Boron at an oxide mask edge: a one-mode model

Premises
Boron diffuses into silicon through a window in an oxide mask. The silicon fills y > 0. The surface is open for x > 0 and masked for x < 0, and nothing varies along the edge. The diffusivity D is constant, the open surface is held at concentration Cs, and no boron crosses the masked surface. Let r be the distance from the edge and θ the angle from the open surface, so the mask lies at θ = π. Define L = 2√(Dt), ρ = r/L and the deficit u = 1 − C/Cs. Then u = 0 at θ = 0 and ∂u/∂θ = 0 at θ = π.

One mode
The function sin(θ/2) meets both surface conditions. Take a model layer that already contains boron at t = 0:

C(t=0) = Cs [1 − sin(θ/2)]

This is nowhere negative. Insert u = f(ρ) sin(νθ) with ν = 1/2 into ∂u/∂t = D∇²u:

f″ + (1/ρ + 2ρ) f′ − ν² f/ρ² = 0

Putting f = ρ^ν w(−ρ²) turns this into Kummer's equation for w. The solution that is bounded at the edge and tends to 1 for ρ → ∞ (that is, t → 0) is

R_ν(ρ) = [Γ(1 + ν/2)/Γ(1 + ν)] ρ^ν M(ν/2, ν + 1, −ρ²)

For ν = 1/2 it reduces to modified Bessel functions:

R_½ = (√π/2) ρ exp(−ρ²/2) [I₋¼(ρ²/2) + I_¾(ρ²/2)]

The model solution is therefore C = Cs [1 − R_½(ρ) sin(θ/2)].

Influx
The flux into the silicon at the open surface is J = −D ∂C/∂y = (D Cs/r) ∂u/∂θ at θ = 0, so

J_model = D Cs R_½(ρ)/(2r)

As ρ → 0, R_½ → g ρ^(1/2) with g = Γ(5/4)/Γ(3/2) = 1.02. Hence

J_model → g D Cs/(2√(L r))

The influx diverges as r^(−1/2). Since ∫₀ᵃ r^(−1/2) dr = 2√a, the boron entering near the edge per unit time stays finite.

General statement
If the layer starts without boron, u = 1 at t = 0. On 0 < θ < π this expands in the modes ν = n + 1/2, n = 0, 1, 2, …, with coefficients (2/π)∫₀^π sin(νθ) dθ = 2/(πν). Each mode evolves with its own R_ν:

1 − C/Cs = Σ [2/(πν)] sin(νθ) R_ν(ρ)
J_full = (D Cs/r) Σ (2/π) R_ν(ρ)

The modes above ν = 1/2 vanish at least as fast as ρ^(3/2). The full solution thus has the model's edge law, multiplied by 4/π = 1.27.

Numbers
Assumed parameters are D = 10⁻¹² cm²/s and Cs = 10²⁰ cm⁻³. For t = 14400 s, L = 2.40 µm. Influxes are in cm⁻² s⁻¹:

r = 24 nm: model 2.13 × 10¹², full 2.73 × 10¹², ratio 1.28
r = 240 nm: model 6.73 × 10¹¹, full 9.17 × 10¹¹, ratio 1.36
r = 2400 nm: model 1.85 × 10¹¹, full 4.78 × 10¹¹, ratio 2.59

Far from the edge the two differ in form. The model influx tends to D Cs/(2r), because R_½ → 1. At r = 4L the full series gives 4.70 × 10¹¹, and one-dimensional diffusion, Cs√(D/(πt)), gives 4.70 × 10¹¹. One mode carries the edge singularity; the sum of modes also restores the flat profile inside the window.

The full influx and the one-mode influx run nearly parallel close to the mask edge but separate farther into the window, where the full one levels off at the one-dimensional value and the model keeps falling. Both are plotted against the distance r on logarithmic axes, with D = 10⁻¹² cm²/s, Cs = 10²⁰ cm⁻³ and t = 14400 s held fixed.

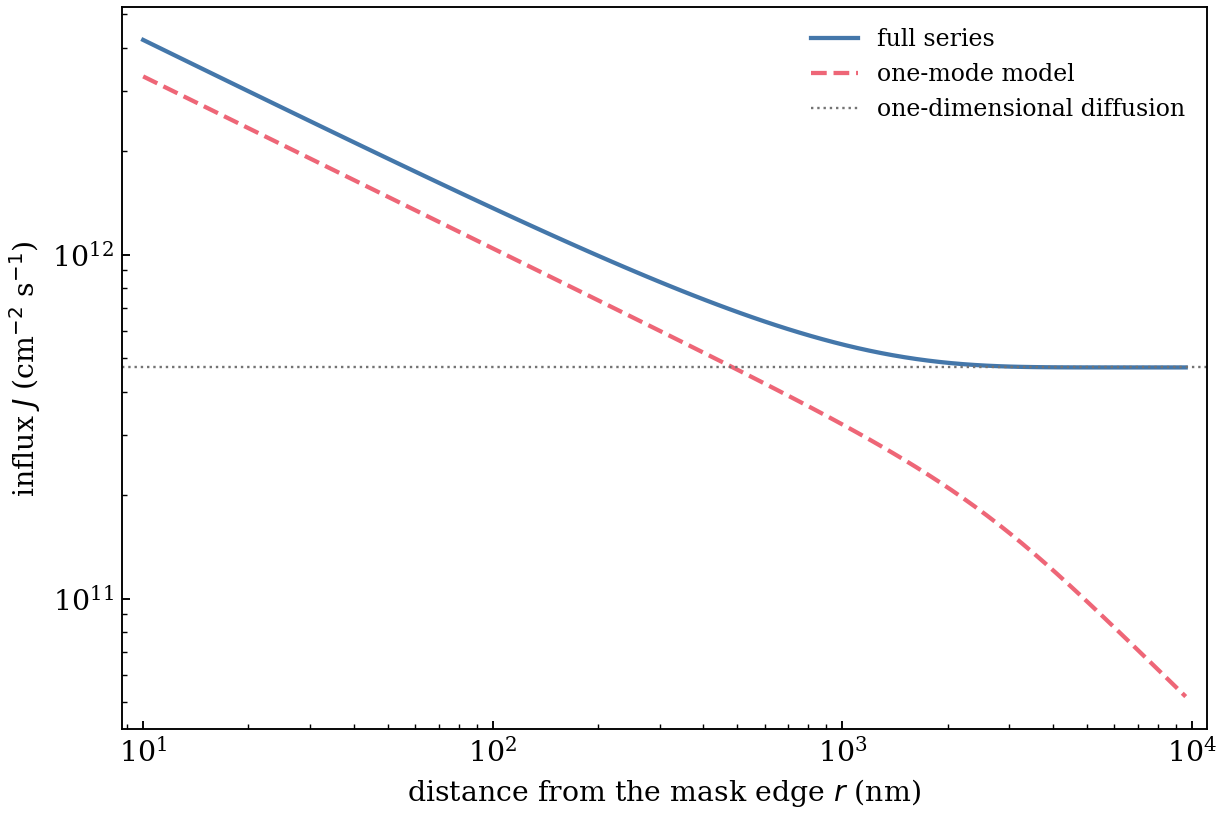

